Question: How does the functional for parallel hard cubes follow from the free energy of a cavity?

I have seen the excess free-energy density of aligned hard cubes written as

Φ = −n₀ ln(1 − n₃) + n₁·n₂/(1 − n₃) + n₂x n₂y n₂z/(1 − n₃)²,

with the statement that it comes from "differentiating the cavity free energy with respect to the edge lengths". Why should a derivative with respect to particle size appear, and what does a cavity holding one particle have to do with a fluid? Which part is assumed and which is derived? I would also like to know what equation of state results and what happens between closely spaced walls, since I want to apply this to aligned silver nanocubes at packing fraction 0.25.

Answer

The derivative appears because it turns the volume common to several cubes into a product of Mayer functions. This suggests a form for the functional that contains one unknown function. That form is the assumption. The cavity then fixes the function, and the rest is calculation.

1. Premises and conventions

The particles are identical classical boxes with edges σx, σy, σz along the coordinate axes. They translate but do not rotate. The three edges are kept distinct so that we can differentiate with respect to each, and cubes are recovered by setting them all equal to σ afterwards. The pair energy u is infinite when two boxes overlap and zero otherwise.

Two aligned boxes overlap when their projections overlap on all three axes. With β = 1/(kB T) and the unit step function Θ, the Mayer function f = exp(−βu) − 1 is therefore a product of one-dimensional bonds:

f(x, y, z) = −Θ(σx − |x|) Θ(σy − |y|) Θ(σz − |z|).   (1)

Work in the grand ensemble with chemical potential μ, external potential V(r) and thermal wavelength Λ. Define the local activity λ(r) = exp[β(μ − V(r))]/Λ³. If Ξ is the grand partition function, the density of particle centres is ρ(r) = λ(r) δlnΞ/δλ(r), and the mean particle number is N = ∫ρ d³r.

The intrinsic free energy is βF = −ln Ξ + ∫ρ ln(λΛ³) d³r, and its ideal part is βF_id = ∫ρ [ln(ρΛ³) − 1] d³r. Their difference is the excess free energy,

βF_ex = −ln Ξ + N + ∫ρ ln(λ/ρ) d³r.   (2)

I also use Mayer's expansion of this quantity in powers of the density, which holds at low density for short-ranged pair repulsions such as that of (1):

βF_ex = −(1/2) ∫ρ(r₁)ρ(r₂) f₁₂ − (1/6) ∫ρ(r₁)ρ(r₂)ρ(r₃) f₁₂ f₁₃ f₂₃ + O(ρ⁴).   (3)

Here f₁₂ = f(r₁ − r₂), and the integrals run over all the positions shown.

2. The cavity

Call a cavity any external potential that confines the centres to a region whose extent along each axis is less than the corresponding edge. By (1), any two particles in it would overlap, so it is empty or holds one particle. Hence

Ξ = 1 + ∫λ d³r,   ρ(r) = λ(r)/Ξ,   N = 1 − 1/Ξ.

It follows that λ/ρ = Ξ = 1/(1 − N) at every accessible point. Substituting in (2) gives ln(1 − N) + N − N ln(1 − N), that is,

βF_ex = Φ₀(N),   Φ₀(n) = n + (1 − n) ln(1 − n).   (4)

The shape of the cavity and the potential inside it have dropped out. We will need the derivatives

Φ₀′ = −ln(1 − n),   Φ₀″ = 1/(1 − n),   Φ₀‴ = 1/(1 − n)².   (5)

Since Φ₀(0) = Φ₀′(0) = 0, integrating the geometric series for Φ₀″ twice gives, for 0 ≤ n < 1,

Φ₀(n) = Σ(k ≥ 2) nᵏ/[k(k − 1)] = n²/2 + n³/6 + n⁴/12 + …   (6)

3. Why edge derivatives appear

Write Dx = ∂/∂σx, taken at fixed density profile, and likewise Dy and Dz. Let D = Dx Dy Dz. For the x axis define two weights,

θx(x) = Θ(σx/2 − |x|),

ζx(x) = Dx θx = ½ [δ(x − σx/2) + δ(x + σx/2)],

and the same for y and z. Their integrals are σx and 1. With ∗ denoting convolution, define

n₃ = ρ ∗ (θx θy θz).

This is the mean number of centres in a box of the particle's size centred at r. Such a box holds at most one centre, so n₃ is the probability that the point r is covered by a particle. We consider profiles with n₃ < 1, and with finite N or in a large periodic volume, so that the integrals below exist.

Now take k ≥ 2 intervals of length σx centred at x₁, …, xₖ, and let R be the largest of these coordinates minus the smallest. The length common to all the intervals is

∫θx(x − x₁) … θx(x − xₖ) dx = (σx − R) Θ(σx − R).

Its derivative with respect to σx is Θ(σx − R). But R < σx holds if and only if every pair satisfies |xᵢ − xⱼ| < σx. Therefore

Dx ∫θx(x − x₁) … θx(x − xₖ) dx = Π(i < j) Θ(σx − |xᵢ − xⱼ|).   (7)

For k = 2 this says that a one-dimensional bond equals 2 θx ∗ ζx.

Multiply (7) by its counterparts for y and z. By (1), the three bonds of each pair combine into −fᵢⱼ. Then multiply by ρ(r₁) … ρ(rₖ) and integrate over the k positions. On the left each position integral produces a factor n₃(r), so

D ∫n₃ᵏ d³r = ∫ρ(r₁) … ρ(rₖ) Π(i < j) (−fᵢⱼ).   (8)

Thus D converts a local power of n₃ into the cluster integral in which every pair of particles is bonded. Both terms displayed in (3) are of this kind.

4. The assumption, and how the cavity completes it

By (8), the two leading terms of (3) have the form D ∫φ(n₃) d³r with φ a polynomial. We assume this form at all densities:

βF_ex = D ∫φ(n₃(r)) d³r,   (9)

where φ is a smooth function on 0 ≤ n < 1 with φ(0) = 0, independent of the edges and of the profile.

To determine φ we need one lemma. Suppose ρ vanishes outside 0 ≤ z ≤ a, with a < σz. Fix x and y, and define the cumulative weight

G(s) = ∫ρ(x′, y′, z′) θx(x − x′) θy(y − y′) Θ(s − z′) d³r′.

G is zero for s ≤ 0, takes a constant value M for s ≥ a, and does not depend on σz. In terms of it,

n₃ = G(z + σz/2) − G(z − σz/2).

As z increases, the window of width σz passes over the layer of centres in three stages:

• For −σz/2 < z < a − σz/2, its upper edge crosses the layer and n₃ = G(z + σz/2).

• For a − σz/2 < z < σz/2, it contains the whole layer and n₃ = M.

• For σz/2 < z < a + σz/2, its lower edge crosses the layer and n₃ = M − G(z − σz/2).

Elsewhere n₃ = 0 and φ vanishes. Shifting the integration variable in the first and third stages gives

∫φ(n₃) dz = (σz − a) φ(M) + ∫₀ᵃ [φ(G(s)) + φ(M − G(s))] ds.

The last integral does not contain σz, so

Dz ∫φ(n₃) dz = φ(M).   (10)

Here M = ρ_s ∗ (θx θy), where ρ_s(x, y) = ∫ρ dz is the projected density. In words, one edge derivative removes one integration and replaces the density by its projection along that axis.

In a cavity the condition of the lemma holds along all three axes. Apply (10) along z, then repeat the same argument along y and along x. No integration remains, and the fully projected density is N, so (9) gives βF_ex = φ(N). The cavity result (4) must hold for every N between 0 and 1, which forces φ = Φ₀:

βF_ex = D ∫Φ₀(n₃(r)) d³r.   (11)

This is the unique functional of the form (9) that reproduces (4), and it does so for every cavity and every profile inside it.

5. Carrying out the derivatives

Each derivative of n₃ replaces one θ by a ζ. Define

n₂x = Dx n₃ = ρ ∗ (ζx θy θz),

n₁x = Dy Dz n₃ = ρ ∗ (θx ζy ζz),

n₀ = D n₃ = ρ ∗ (ζx ζy ζz),

with the y and z components obtained by cyclic permutation. The weights of n₂, n₁ and n₀ lie on the faces, edges and corners of the box. The three components of n₁ and of n₂ are collected into vectors.

Move D inside the integral in (11) and apply the chain and product rules one axis at a time:

Dz Φ₀ = Φ₀′ n₂z,

Dy Dz Φ₀ = Φ₀′ n₁x + Φ₀″ n₂y n₂z,

Dx Dy Dz Φ₀ = Φ₀′ n₀ + Φ₀″ (n₁x n₂x + n₁y n₂y + n₁z n₂z) + Φ₀‴ n₂x n₂y n₂z.

The last line uses Dx n₁x = n₀, Dx n₂y = n₁z and Dx n₂z = n₁y. Inserting (5) gives βF_ex = ∫Φ d³r with

Φ = −n₀ ln(1 − n₃) + n₁·n₂/(1 − n₃) + n₂x n₂y n₂z/(1 − n₃)².   (12)

This is the functional in your question.

To find its low-density expansion, insert (6) in (11) and use (8) term by term. The k = 2 term is −(1/2)∫ρρ f₁₂ and the k = 3 term is −(1/6)∫ρρρ f₁₂ f₁₃ f₂₃. These coincide with (3), so (12) is exact through third order in the density for arbitrary profiles.

6. The uniform fluid

For cubes at constant density, with packing fraction η = ρσ³, the integrals of the weights give n₃ = η, n₂x = ρσ², n₁x = ρσ and n₀ = ρ, and the same values for the y and z components. With the abbreviation t = η/(1 − η), equation (12) gives the excess free energy per particle in units of kB T:

Φ/ρ = −ln(1 − η) + 3t + t².

The pressure follows from βP/ρ = 1 + η d(Φ/ρ)/dη. Since dt/dη = 1/(1 − η)²,

βP/ρ = 1 + η/(1 − η) + 3η/(1 − η)² + 2η²/(1 − η)³.

Over the common denominator (1 − η)³ the numerator is (1 − η)² + 3η(1 − η) + 2η² = 1 + η, so

βP/ρ = (1 + η)/(1 − η)³.   (13)

In terms of t, βP/ρ − 1 = 4t + 5t² + 2t³. The excess chemical potential, βμ_ex = Φ/ρ + βP/ρ − 1, is then

βμ_ex = −ln(1 − η) + 7t + 6t² + 2t³.   (14)

Define dimensionless virial coefficients by βP/ρ = 1 + B₂η + B₃η² + B₄η³ + …. Expanding (13) gives Bₖ = k², that is B₂ = 4, B₃ = 9 and B₄ = 16.

We can compare these with the Mayer graphs directly. Set σ = 1. By (1), each graph integral is, apart from its sign, the cube of its one-dimensional value. The fully bonded graph of k points has the one-dimensional value k: there are k choices for the leftmost point, and each other point ranges over a unit length to its right. The true coefficients are therefore B₂ = 2³/2 = 4 and B₃ = 3³/3 = 9, in agreement with (13).

At fourth order Mayer's formula is B₄ = −(1/8)(3 × ring + 6 × ring with one diagonal + fully bonded graph). Two one-dimensional bonds in series convolve to 2 − |x| for |x| < 2. Integrating (2 − |x|)² over that range gives 16/3 for the ring. The diagonal restricts the range to |x| < 1 and gives 14/3. With a minus sign for each bond,

B₄ = −(1/8) [3 (16/3)³ − 6 (14/3)³ + 4³] = 34/3.

This differs from 16, so assumption (9) is an approximation from fourth order on.

7. Confinement to two and one dimensions

Confine the centres to a slit 0 ≤ z ≤ a with a < σz, and first ask what the true free energy does. The z bond in (1) equals 1 for every pair, so Ξ is the partition function of parallel hard squares with activity λ_s = ∫λ dz. Differentiating it gives ρ = λ ρ_s/λ_s. Hence λ/ρ = λ_s/ρ_s, and (2) becomes the excess free energy of squares with density ρ_s, whatever the profile across the slit.

The functional has the same property. Applying (10) to (11) gives

βF_ex = Dx Dy ∫Φ₀(m₂) dx dy,   m₂ = ρ_s ∗ (θx θy),

which is construction (11) carried out in two dimensions. With m₁x = Dx m₂, m₁y = Dy m₂ and m₀ = Dx Dy m₂, the chain rule gives the free-energy density

Φ_s = −m₀ ln(1 − m₂) + m₁x m₁y/(1 − m₂).   (15)

For uniform squares put η_s = ρ_s σ² and t_s = η_s/(1 − η_s). Then Φ_s/ρ_s = −ln(1 − η_s) + t_s, and the steps of section 6 give the two-dimensional pressure and excess chemical potential:

βP_s/ρ_s = 1 + η_s/(1 − η_s) + η_s/(1 − η_s)² = 1/(1 − η_s)²,   (16)

βμ_ex,s = −ln(1 − η_s) + 3t_s + t_s².   (17)

Now confine y as well, to a range less than σy. The lemma applies again and leaves βF_ex = Dx ∫Φ₀(ℓ₁) dx, where ℓ₁ = ρ_l ∗ θx and ρ_l(x) = ∫ρ dy dz. With ℓ₀ = ρ_l ∗ ζx this is

βF_ex = −∫ℓ₀ ln(1 − ℓ₁) dx,   (18)

which is Percus's functional for hard rods. For uniform rods it gives βP_l/ρ_l = 1/(1 − ρ_l σ). Confining x too returns the cavity result (4).

8. Silver nanocubes

Model the suspension as perfectly aligned hard cubes with an assumed edge σ = 50 nm, at η = 0.25 and T = 300 K. The solvent is treated as a structureless background, so P is the osmotic pressure of the cubes, and the fluid is taken to be uniform. No material constant of silver enters, and the numbers are those of the approximate functional (12) for this model.

The number density is ρ = η/σ³ = 2.00 × 10¹⁵ cm⁻³. Equations (13) and (14) give

βP/ρ = 2.96,   P = 24.5 Pa,   βμ_ex = 3.36.

Immerse in this fluid two large hard plates, parallel to a pair of cube faces and separated by a gap H = 75 nm. The centres between them have a range a = H − σ = 25 nm, which is less than σ, so section 7 applies. Take the layer to be uniform along the plates.

The layer shares its chemical potential with the bulk, so λ_s = λa. The activities are λ = ρ exp(βμ_ex) in the bulk and λ_s = ρ_s exp(βμ_ex,s) in the layer. Taking logarithms and using (14) and (17),

ln t_s + 3t_s + t_s² = ln(a/σ) + ln t + 7t + 6t² + 2t³.

The left side rises monotonically from −∞ to +∞, so there is a single root. It is t_s = 0.538, an area fraction η_s = 0.350. The density of centres within their accessible range, ρ_s/a, is 2.80 times the bulk density.

The grand potential of the layer per unit area is −P_s, so the layer presses on each plate with P_w = ∂P_s/∂a at fixed λ. The Gibbs–Duhem relation d(βP_s) = ρ_s d ln λ_s, together with λ_s = λa, gives

P_w = kB T ρ_s/a = 23.2 Pa.

This is less than the bulk pressure of 24.5 Pa acting on the outer faces. The approximate functional (12) therefore predicts that the cubes push the plates together with a net pressure of 1.4 Pa.

The pressure P_w of the layer falls steadily as the gap widens and crosses the bulk pressure P just short of the 75 nm of our example. The curve follows from the same balance of chemical potentials, solved at each gap within σ < H < 2σ, with σ = 50 nm, η = 0.25 and T = 300 K held fixed. To the left of the crossing the cubes push the plates apart, and to the right they push them together.

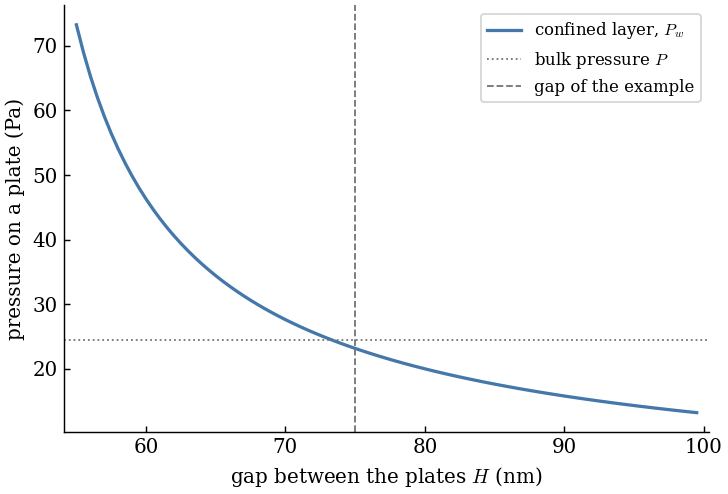

